TE AND TM EIGENPROBLEMS OF A RESIST LINE: ONE INVERSE TOO EASILY TAKEN

1. The setting

Resist lines stand in air on an antireflection coating. The light has λ = 193 nm in vacuum and falls at normal incidence. The period is Λ = 100 nm, the line width w = 40 nm and the height d = 100 nm. The resist is a lossless model material of assumed index 1.7, so its permittivity is εr = 2.89; air has ε = 1.

Conventions: x crosses the lines, y runs along them, z points down. Fields vary as exp(−iωt), and k0 = 2π/λ. A prime means d/d(k0 z). Hy is scaled by √(μ0/ε0). Harmonics m = −M…M vary as exp(i kx_m x), with kx_m = 2πm/Λ and Kx = diag(kx_m/k0). The matrix [ε] has entries ε_(m−n), the Fourier coefficients of ε(x); [1/ε] is built likewise from 1/ε(x). Angle brackets ⟨ ⟩ denote the average over a period.

For TE (E along y), Maxwell's equations give

Ey″ = (Kx² − [ε]) Ey.

For TM (H along y), they give

Hy′ = i εEx,   iKx Hy = −i εEz,   Ex′ = i Hy + iKx Ez.

The products εEx and εEz still need matrices.

2. WRONG ATTEMPT: do not use its result

Write εEx = [1/ε]⁻¹ Ex. Since ε · (1/ε) = 1, set

[1/ε]⁻¹ = [ε].   (W)

With Ez = −[ε]⁻¹ Kx Hy, elimination of Ex gives

Hy″ = [ε] (Kx [ε]⁻¹ Kx − I) Hy.   WRONG for finite M

Pause and predict: if the period shrinks far below λ, should the effective permittivity depend on M?

3. The symptom

Let a mode vary as exp(i q k0 z), so Hy″ = −q² Hy. Multiply the wrong equation by [ε]⁻¹:

(Kx [ε]⁻¹ Kx − I) Hy = −q² [ε]⁻¹ Hy.

As Λ/λ → 0 at finite q², every Kx entry with m ≠ 0 diverges. Because [ε]⁻¹ is positive definite, those harmonics of Hy vanish. The row m = 0 leaves

q² = 1/([ε]⁻¹)₀₀.

This is 1.756 for M = 0 and 1.415 for M = 2. The answer depends on where the series was cut.

Maxwell's equations fix the value without a cut. Hy is uniform across the short period, hence so is εEx = −i Hy′. Averaging Ex gives ⟨Ex⟩ = ⟨1/ε⟩ εEx, and ⟨Ex⟩′ = i Hy then yields

q² = 1/⟨1/ε⟩ = 1.354.

4. The faulty line

Pause and predict: which step loses information?

It is (W). The product of the two infinite matrices is the identity because its inner sum runs over all harmonics. Truncation drops the terms beyond ±M. For M = 0 and fill fraction f = w/Λ, what remains is

⟨ε⟩⟨1/ε⟩ = 1 + f(1 − f)(εr − 1)²/εr = 1.297,

not 1.

5. The mended derivation

Li's factorisation rules for piecewise smooth functions tell which product may be truncated as a plain convolution: one whose factors do not jump at the same place.

Pause and predict: which field components are continuous at the vertical walls?

• Ex is normal to the walls. It jumps, while εEx is continuous. So truncate Ex = (1/ε)(εEx) as Ex = [1/ε](εEx), and solve: εEx = [1/ε]⁻¹ Ex.
• Ez is tangential and continuous. So εEz = [ε] Ez, and Ez = −[ε]⁻¹ Kx Hy.
• Ey is tangential too, so the TE equation keeps [ε].

Now substitute:

Ex′ = i (I − Kx [ε]⁻¹ Kx) Hy,
Hy′ = i [1/ε]⁻¹ Ex.

Differentiating the second line and inserting the first gives

Hy″ = [1/ε]⁻¹ (Kx [ε]⁻¹ Kx − I) Hy.

Neither inverse may be swapped for the other Toeplitz matrix. In the short-period limit the row m = 0 now gives q² = 1/⟨1/ε⟩ for every M.

6. The size of the error

A reference without harmonics comes from matching fields at the walls. For the nodeless even mode, Hy varies as cos(βk0x) from the line centre and as cosh(κk0x) from the gap centre, with β² = εr − q² and κ² = q² − 1. Continuity of Hy and (1/ε)∂Hy/∂x requires

(β/εr) tan(βk0w/2) = κ tanh(κk0(Λ − w)/2).

Its root is q = 1.2138. The matrices give:

M = 2, wrong: q = 1.2426
M = 2, mended: q = 1.2142
M = 10, wrong: q = 1.2199
M = 10, mended: q = 1.2138

Pause and predict: does the wrong equation make the line look too tall or too short?

At M = 2 its q is too large by 2.4 %. Down to the coating and back, the mode's phase 2qk0d is therefore too large by 0.19 rad. A height fitted to the true phase comes out as d·q/q_wrong, too short by 2.3 nm. The coating enters through the boundary conditions at the foot of the line, so it leaves this eigenvalue error unchanged.

Going to M = 10 reduces the error to 0.51 %. The extra harmonics shrink the symptom; the mended equation removes its cause.

Both wrong curves stay above the wall-matching reference even at long wavelengths, while the mended curve for M = 2 almost coincides with it and approaches the short-period limit. Plotted is the TM mode index q against the vacuum wavelength, with Λ = 100 nm, w = 40 nm and the resist index 1.7 held fixed.

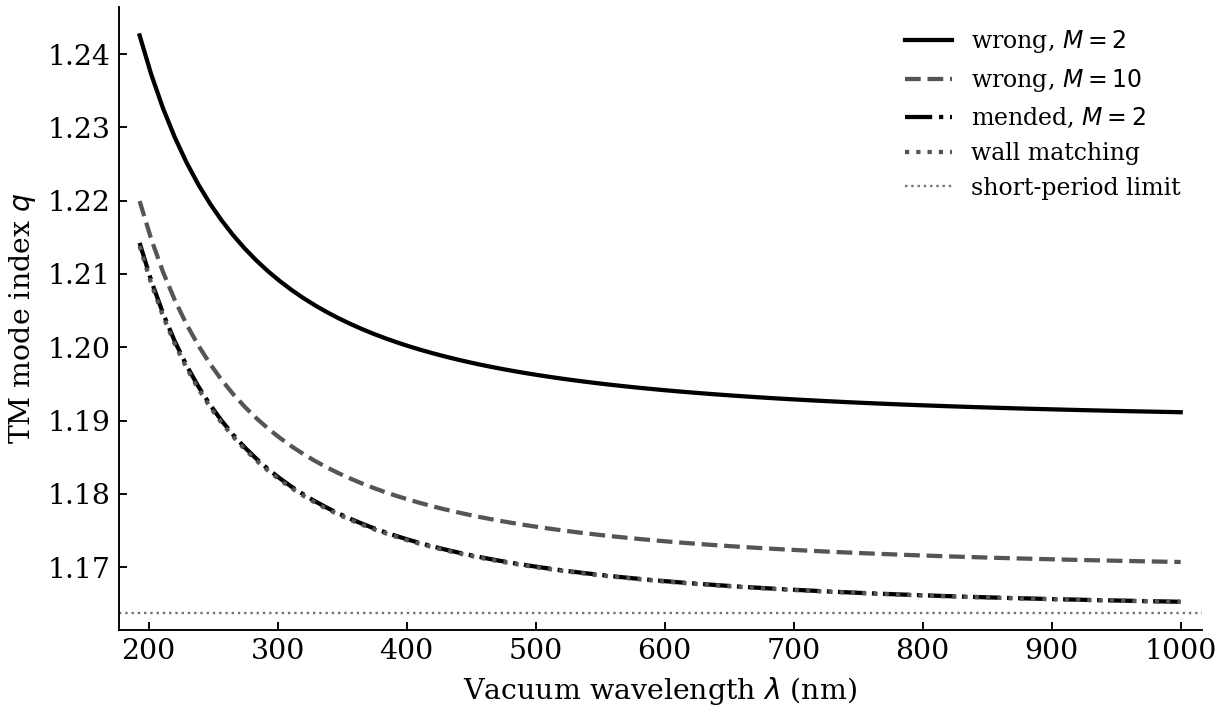

